# The Debye–Hückel–Onsager limiting law of conductance

## Model and conventions

One fully dissociated salt is dissolved in a continuum solvent of permittivity $\varepsilon_r\varepsilon_0$ and viscosity $\eta$ at temperature $T$. We use SI units, with elementary charge $e$, Faraday constant $F=N_Ae$ and gas constant $R=N_Ak_B$. The valences are $z_+=a$ and $z_-=-b$, with $a$ and $b$ positive. A formula unit supplies $\nu_+$ cations, so at molar salt concentration $c$ electroneutrality fixes the number densities:

$$a\,n_+=b\,n_-\equiv N=a\nu_+N_Ac .$$

An isolated ion of species $i$ has the diffusion coefficient $D_i$. By the Einstein relation it drifts in a uniform field $\mathbf E$ with velocity

$$\mathbf v_i=z_iD_i\,\mathbf f,\qquad \mathbf f=\frac{e\mathbf E}{k_BT}.$$

The Bjerrum length $l_B$ and the inverse screening length $\kappa$ are defined by

$$l_B=\frac{e^2}{4\pi\varepsilon_r\varepsilon_0k_BT},\qquad \kappa^2=4\pi l_B\sum_i z_i^2n_i=4\pi l_BN(a+b).\tag{1}$$

The mean density of species $i$ at displacement $\mathbf r$ from an ion of species $j$ is $n_i[1+h_{ij}(\mathbf r)]$. Exchanging the two ions gives $h_{ij}(\mathbf r)=h_{ji}(-\mathbf r)$. The net charge that these densities place around an ion is its *atmosphere*. The potential $\psi_j$ of ion $j$ and its atmosphere, in units of $k_BT/e$, obeys Poisson's equation:

$$\nabla^2\psi_j=-4\pi l_B\Big[z_j\,\delta(\mathbf r)+\sum_m z_mn_m h_{mj}(\mathbf r)\Big].\tag{2}$$

Our Fourier transform is $\hat h(\mathbf k)=\int h(\mathbf r)\,e^{-\mathrm i\mathbf k\cdot\mathbf r}\,d^3r$. It turns $\nabla$ into $\mathrm i\mathbf k$ and $e^{-sr}/r$ into $4\pi/(k^2+s^2)$.

Four premises set the range of validity of everything below.

1. **Steady bulk.** The ions are point charges in overdamped Brownian motion in a uniform, steady, unbounded solution. The parameters $\varepsilon_r$, $\eta$ and $D_i$ do not depend on $c$.
2. **Weak coupling,** $z_i^2l_B\kappa\ll1$. Each ion of a pair moves in the applied field and in the potential $\psi$ of its partner. Products of $h$ and $\psi$ are dropped (the Debye–Hückel closure).
3. **Weak field,** $(a+b)|\mathbf f|\ll\kappa$. We work to first order in $\mathbf f$.
4. **Stokes flow.** The solvent is incompressible and is driven by the applied field acting on the equilibrium atmosphere. This flow is left out of the pair equation and added to the mean velocity of the central ion. Velocities refer to the solvent far from that ion.

## Problem 1. The pair equation

Find the steady-state equation for $\hat h_{ij}(\mathbf k)$ in the applied field.

**Solution.** Put an ion of species $i$ at $\mathbf r_1$ and one of species $j$ at $\mathbf r_2$, and let $\mathbf r=\mathbf r_1-\mathbf r_2$. The pair density is $n_in_j[1+h_{ij}(\mathbf r)]$. Each coordinate carries a flux made of drift, diffusion and migration in the partner's potential. Under premise 2,

$$\frac{\mathbf J_1}{n_in_j}=\mathbf v_i(1+h_{ij})-D_i\nabla_1h_{ij}-z_iD_i\nabla_1\psi_j(\mathbf r),$$

$$\frac{\mathbf J_2}{n_in_j}=\mathbf v_j(1+h_{ij})-D_j\nabla_2h_{ij}-z_jD_j\nabla_2\psi_i(-\mathbf r).$$

In the steady state $\nabla_1\cdot\mathbf J_1+\nabla_2\cdot\mathbf J_2=0$. With $\nabla_1=\nabla$ and $\nabla_2=-\nabla$ this reads

$$(\mathbf v_i-\mathbf v_j)\cdot\nabla h_{ij}=(D_i+D_j)\nabla^2h_{ij}+z_iD_i\nabla^2\psi_j(\mathbf r)+z_jD_j\nabla^2[\psi_i(-\mathbf r)].$$

Eliminate both potentials with (2), use $h_{mi}(-\mathbf r)=h_{im}(\mathbf r)$ in the second of them, and transform:

$$\begin{aligned}&\big[(D_i+D_j)k^2+\mathrm i\mathbf k\cdot(\mathbf v_i-\mathbf v_j)\big]\hat h_{ij}\\&\quad+4\pi l_B\Big[z_iD_i\Big(z_j+\sum_m z_mn_m\hat h_{mj}\Big)+z_jD_j\Big(z_i+\sum_m z_mn_m\hat h_{im}\Big)\Big]=0.\end{aligned}\tag{3}$$

At each $\mathbf k$ these are four linear equations for the four functions $\hat h_{ij}$. The field enters through the relative drift velocity $\mathbf v_i-\mathbf v_j$.

## Problem 2. The atmosphere at rest

Solve (3) at zero field. Find the charge density of the atmosphere and its total charge.

**Solution.** Try $\hat h^{(0)}_{ij}=z_iz_j\,w(k)$. By (1), $4\pi l_B\sum_m z_mn_m\hat h^{(0)}_{mj}=z_j\kappa^2w$, so (3) becomes

$$(D_i+D_j)\,z_iz_j\,\big[(k^2+\kappa^2)w+4\pi l_B\big]=0 .$$

The diffusion coefficients factor out, and one function $w$ satisfies all four equations:

$$\hat h^{(0)}_{ij}=-\frac{4\pi l_Bz_iz_j}{k^2+\kappa^2},\qquad h^{(0)}_{ij}=-z_iz_j\,l_B\frac{e^{-\kappa r}}{r}.\tag{4}$$

At $r=1/\kappa$ the magnitude of $h^{(0)}_{ij}$ is proportional to $|z_iz_j|l_B\kappa$, the quantity that premise 2 requires to be small. The charge density around ion $j$ is $\rho_j=e\sum_m z_mn_mh^{(0)}_{mj}$, or

$$\rho_j(r)=-\frac{z_je\kappa^2}{4\pi}\frac{e^{-\kappa r}}{r},\qquad \hat\rho_j(k)=-\frac{z_je\kappa^2}{k^2+\kappa^2}.\tag{5}$$

Its total charge is $\hat\rho_j(0)=-z_je$, which cancels that of the ion. Being spherically symmetric, this atmosphere exerts no net electric force on the ion at its centre.

## Problem 3. The distorted atmosphere and the number q

Write $h_{ij}=h^{(0)}_{ij}+h^{(1)}_{ij}$, with $h^{(1)}_{ij}$ linear in $\mathbf f$, and find $h^{(1)}_{ij}$.

**Solution.** The solution is isotropic at zero field, so $h^{(1)}_{ij}$ is $\mathbf f\cdot\mathbf r$ times a function of $r$. It is therefore odd in $\mathbf r$. Combined with the exchange symmetry this gives $h^{(1)}_{ij}=-h^{(1)}_{ji}$, that is,

$$h^{(1)}_{++}=h^{(1)}_{--}=0,\qquad h^{(1)}_{+-}=-h^{(1)}_{-+}\equiv y(\mathbf r).$$

For $i=j$ the first-order part of (3) is then satisfied, because the drift term vanishes and the two sums cancel. For $i=+$ and $j=-$ it is

$$\Big[(D_++D_-)k^2+4\pi l_B\big(a^2n_+D_++b^2n_-D_-\big)\Big]\hat y=-\mathrm i\mathbf k\cdot(\mathbf v_+-\mathbf v_-)\,\hat h^{(0)}_{+-}.$$

Electroneutrality gives $a^2n_+D_++b^2n_-D_-=N(aD_++bD_-)$. The relative drift contains the same combination, $\mathbf v_+-\mathbf v_-=(aD_++bD_-)\mathbf f$. We therefore define

$$q=\frac{aD_++bD_-}{(a+b)(D_++D_-)}.\tag{6}$$

This is a weighted mean of $a/(a+b)$ and $b/(a+b)$, with weights proportional to $D_+$ and $D_-$, so $0<q<1$. Dividing the first-order equation by $D_++D_-$ turns its bracket into $k^2+q\kappa^2$. With (4),

$$\hat y=-\mathrm i\,\mathbf k\cdot\mathbf f\;\frac{4\pi l_B\,ab\,(a+b)\,q}{(k^2+\kappa^2)(k^2+q\kappa^2)}.$$

Partial fractions split the right side into two screened Coulomb transforms, and the inverse transform is

$$y=-l_B\,ab\,(a+b)\,q\;\mathbf f\cdot\nabla G,\qquad G(r)=\frac{e^{-\sqrt q\,\kappa r}-e^{-\kappa r}}{(1-q)\,\kappa^2\,r}.\tag{7}$$

The distortion thus contains a second decay length, $1/(\sqrt q\,\kappa)$, which exceeds the equilibrium screening length. To find its sign, write

$$G(r)=\frac{1}{(1-q)\kappa^2}\int_{\sqrt q\,\kappa}^{\kappa}e^{-sr}\,ds .$$

This decreases with $r$, so $y>0$ where $\mathbf f\cdot\mathbf r>0$. Since $h^{(1)}_{-+}=-y$, a cation has fewer anions ahead of it and more behind it than at equilibrium.

## Problem 4. The relaxation field

Find the field $\delta\mathbf E$ that the distorted atmosphere produces at its central ion, for a cation and for an anion.

**Solution.** The first-order charge density around a cation is $ez_-n_-h^{(1)}_{-+}=eNy$. Around an anion it is $ez_+n_+h^{(1)}_{+-}=eNy$. The two densities are equal, so both species feel the same field.

A charge at $\mathbf r$ produces at the origin a field along $-\mathbf r$ if it is positive. In the reduced form $\delta\mathbf f=e\,\delta\mathbf E/k_BT$, Coulomb's law gives

$$\delta\mathbf f=-l_BN\int y(\mathbf r)\,\frac{\mathbf r}{r^3}\,d^3r .$$

Let $\theta$ be the angle between $\mathbf r$ and $\mathbf f$, so that $\mathbf f\cdot\nabla G=|\mathbf f|\,G'(r)\cos\theta$. The components perpendicular to $\mathbf f$ vanish by axial symmetry. For the parallel component the angular integral of $\cos^2\theta$ is $4\pi/3$, and the radial integral is $\int_0^\infty G'\,dr=-G(0)$. Using (1),

$$\delta\mathbf f=-\frac{4\pi}{3}\,l_B^2N\,ab\,(a+b)\,q\,G(0)\,\mathbf f=-\frac{ab\,l_B\kappa^2q}{3}\,G(0)\,\mathbf f .$$

The limit of (7) at the origin is

$$G(0)=\frac{1-\sqrt q}{(1-q)\kappa}=\frac{1}{\kappa(1+\sqrt q)}.$$

Hence

$$\delta\mathbf E=-S\,\mathbf E,\qquad S=\frac{|z_+z_-|\,l_B\kappa}{3}\,\frac{q}{1+\sqrt q}.\tag{8}$$

The relaxation field opposes the applied field and reduces the drift of both species by the same fraction $S$.

## Problem 5. The electrophoretic velocity

The applied field exerts the force density $\rho_j\mathbf E$ on the atmosphere of ion $j$, which passes it on to the solvent. Find the resulting solvent velocity at the ion.

**Solution.** The force on the central ion itself is already accounted for by its mobility $D_j/k_BT$. By premise 4 the flow $\mathbf u$ and pressure $p$ due to the atmosphere obey

$$\eta\nabla^2\mathbf u-\nabla p+\rho_j\mathbf E=0,\qquad\nabla\cdot\mathbf u=0 .$$

In Fourier space, incompressibility requires $\mathbf k\cdot\hat{\mathbf u}=0$. The pressure therefore balances the part of the force along $\mathbf k$, and the transverse part drives the flow:

$$\hat{\mathbf u}=\frac{\hat\rho_j(k)}{\eta k^2}\Big[\mathbf E-\frac{\mathbf k\,(\mathbf k\cdot\mathbf E)}{k^2}\Big].$$

The velocity at the origin is $\mathbf u_j=\int\hat{\mathbf u}\,d^3k/(2\pi)^3$. The bracket averages over directions to $\tfrac23\mathbf E$. With (5),

$$\mathbf u_j=-\frac{2\mathbf E}{3\eta}\,\frac{z_je\kappa^2}{2\pi^2}\int_0^\infty\frac{dk}{k^2+\kappa^2}=-\frac{z_je\kappa}{6\pi\eta}\,\mathbf E .\tag{9}$$

For either sign of $z_j$ this flow runs against the drift of the ion. It contains the viscosity and is independent of the diffusion coefficients.

## Problem 6. The limiting law

We define the equivalent conductance as the conductivity $\sigma$ per molar concentration of positive charge, $\Lambda=\sigma/(a\nu_+c)$. Find $\Lambda(c)$ and the cation transference number $t_+$, the fraction of the current carried by cations, to order $\sqrt c$.

**Solution.** The mean velocity of an ion is its drift in the field $\mathbf E+\delta\mathbf E$ plus the local solvent velocity. From (8) and (9),

$$\mathbf V_j=z_je\Big[\frac{D_j}{k_BT}(1-S)-\frac{\kappa}{6\pi\eta}\Big]\mathbf E .$$

The current density is $\sigma\mathbf E=\sum_jz_jen_j\mathbf V_j$. Because $|z_j|n_j=N$ for both species, $\Lambda=N_A\sigma/N$ is a sum $\lambda_++\lambda_-$ of ionic terms:

$$\lambda_j=\lambda_j^0(1-S)-|z_j|\frac{Fe\kappa}{6\pi\eta},\qquad \lambda_j^0=\frac{F^2|z_j|D_j}{RT}.\tag{10}$$

Both corrections are proportional to $\kappa$, and so to $\sqrt c$. We take $c^\circ=1$ mol/L as the unit of concentration and write (1) as

$$\kappa=\kappa^\circ\sqrt{c/c^\circ},\qquad \kappa^\circ=\sqrt{4\pi l_BN_A\,a\nu_+(a+b)\,c^\circ}.$$

Adding the two ionic terms gives the **Debye–Hückel–Onsager limiting law**:

$$\boxed{\;\Lambda=\Lambda_0-(B_1\Lambda_0+B_2)\sqrt{c/c^\circ}\;}\tag{11}$$

$$\Lambda_0=\frac{F^2}{RT}(aD_++bD_-),\qquad B_1=\frac{ab\,l_B\kappa^\circ}{3}\frac{q}{1+\sqrt q},\qquad B_2=\frac{(a+b)Fe\kappa^\circ}{6\pi\eta}.\tag{12}$$

In this convention the relaxation coefficient $B_1$ is a pure number, and the electrophoretic coefficient $B_2$ has the unit of $\Lambda$. The conductance per mole of salt is $a\nu_+\Lambda$.

For $t_+=\lambda_+/\Lambda$, put $t_+^0=\lambda_+^0/\Lambda_0$ and $x=\sqrt{c/c^\circ}$. By (10) the cation takes the share $a/(a+b)$ of the electrophoretic term, so

$$t_+=\frac{\lambda_+^0(1-B_1x)-\frac{a}{a+b}B_2x}{\Lambda_0(1-B_1x)-B_2x}=t_+^0+\Big(t_+^0-\frac{a}{a+b}\Big)\frac{B_2}{\Lambda_0}\,x+O(x^2).\tag{13}$$

The relaxation coefficient cancels at first order, because it scales both ionic terms by the same factor.

## Problem 7. When q equals one half

(a) Determine when $q=1/2$, and how $B_1$ responds to a change in $q$.

(b) Evaluate $B_1$ and $B_2$ for a 1:1 salt at $T$ = 298.15 K. As a model for water, take a solvent with the assumed parameters $\varepsilon_r$ = 78 and $\eta$ = 0.0009 Pa s.

**Solution.** (a) Subtracting $1/2$ from (6) gives

$$q-\frac12=\frac{(a-b)(D_+-D_-)}{2(a+b)(D_++D_-)}.\tag{14}$$

Thus $q=1/2$ for a symmetric salt, $a=b$, whatever its diffusion coefficients, and also for any salt with $D_+=D_-$. In the remaining cases $q<1/2$ if the ion of higher charge diffuses more slowly, and $q>1/2$ if it diffuses faster.

With $s=\sqrt q$, the factor in $B_1$ is $s^2/(1+s)$. Its derivative $s(s+2)/(1+s)^2$ is positive, so $B_1$ increases with $q$ at fixed valences and solvent.

(b) At $q=1/2$ we have $q/(1+\sqrt q)=1-1/\sqrt2$. With $a=b=\nu_+=1$, equation (12) reduces to

$$\kappa^\circ=\sqrt{8\pi l_BN_Ac^\circ},\qquad B_1=\frac{2-\sqrt2}{6}\,l_B\kappa^\circ,\qquad B_2=\frac{Fe\kappa^\circ}{3\pi\eta}.$$

The model solvent has $l_B$ = 0.719 nm and $\kappa^\circ$ = 3.30 nm⁻¹. Then $B_1$ = 0.231 and $B_2$ = 60.1 S cm²/mol. Neither expression contains a diffusion coefficient, so all 1:1 salts in this model solvent share these two values.

## Problem 8. A model of calcium chloride in water

Represent CaCl₂ by point ions with $a=2$, $b=1$ and $\nu_+=1$ in the solvent of Problem 7, at the same temperature. Take the assumed diffusion coefficients $D_+$ = 8 × 10⁻¹⁰ m²/s and $D_-$ = 2 × 10⁻⁹ m²/s. All the numbers that follow belong to this model.

(a) Find $q$ and the coefficients of the limiting law.

(b) Tabulate the two corrections and $\Lambda$ at $c$ = 0.01, 0.04 and 0.09 mol/m³.

(c) Find the error made by using $q=1/2$.

(d) Find the concentration dependence of $t_+$.

**Solution.** (a) For a 2:1 salt, (6) becomes

$$q=\frac{2D_++D_-}{3(D_++D_-)},$$

which lies between $1/3$ and $2/3$. The model gives $q$ = 0.429. This is below $1/2$, as (14) requires when the divalent ion is the slower one.

The ionic terms at infinite dilution are $\lambda_+^0$ = 60.1 S cm²/mol and $\lambda_-^0$ = 75.1 S cm²/mol, so $\Lambda_0$ = 135.2 S cm²/mol. Since $a\nu_+(a+b)=6$, equation (12) takes the form

$$\kappa^\circ=\sqrt{24\pi l_BN_Ac^\circ},\qquad B_1=\frac{2l_B\kappa^\circ}{3}\frac{q}{1+\sqrt q},\qquad B_2=\frac{Fe\kappa^\circ}{2\pi\eta}.$$

Compared with a 1:1 salt, $\kappa^\circ$ is larger by the factor $\sqrt3$ and $B_2$ by $3\sqrt3/2$. The values are $\kappa^\circ$ = 5.71 nm⁻¹, $B_1$ = 0.709 and $B_2$ = 156 S cm²/mol. Per mole of positive charge, with $c$ the concentration of formula units, the law is

> $\Lambda$ = ( 135.2 − 252.0 $\sqrt{c/c^\circ}$ ) S cm²/mol.

(b) The third column lists the largest coupling parameter of premise 2, that of two cations. The last three columns are in S cm²/mol.

| $c$ (mol/m³) | $1/\kappa$ (nm) | $a^2l_B\kappa$ | Relaxation, $B_1\Lambda_0\sqrt{c/c^\circ}$ | Electrophoresis, $B_2\sqrt{c/c^\circ}$ | $\Lambda$ |
|---|---|---|---|---|---|
| 0.01 | 55.4 | 0.052 | 0.30 | 0.49 | 134.40 |
| 0.04 | 27.7 | 0.10 | 0.61 | 0.99 | 133.60 |
| 0.09 | 18.5 | 0.16 | 0.91 | 1.48 | 132.80 |

Electrophoresis is the larger correction. It makes up 62 % of the decrease in every row, because both terms scale as $\sqrt c$.

The plot below shows $\Lambda$ against $\sqrt{c/c^\circ}$ for the CaCl₂ model at $T$ = 298.15 K, up to $c$ = 0.09 mol/m³, together with the result of keeping each correction alone. All the lines start from $\Lambda_0$, and the electrophoretic line falls faster than the relaxation line. Replacing $q$ = 0.429 by $1/2$, as in part (c), makes the full law slightly too steep.

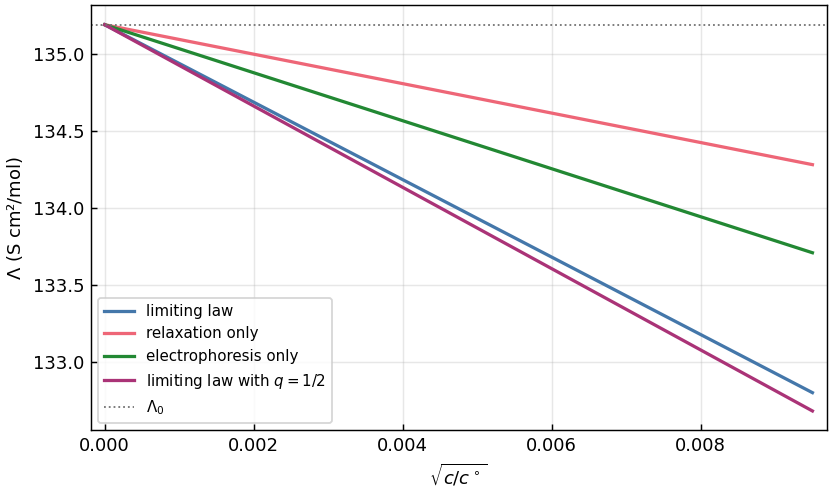

(c) The factor $q/(1+\sqrt q)$ is 0.259 for the model and 0.293 at $q=1/2$. Using the latter gives $B_1$ = 0.801, too large by 13 %. The coefficient $B_2$ does not contain $q$, so the total slope $B_1\Lambda_0+B_2$ becomes 264.5 S cm²/mol, too large by 5.0 %.

(d) At infinite dilution $t_+^0=2D_+/(2D_++D_-)$ = 0.444. To first order in $\sqrt c$, equation (13) gives

> $t_+$ = 0.444 − 0.257 $\sqrt{c/c^\circ}$.

The divalent cation bears $2/3$ of the electrophoretic loss but carries less than $2/3$ of the current at infinite dilution, so its share of the current falls as the concentration rises.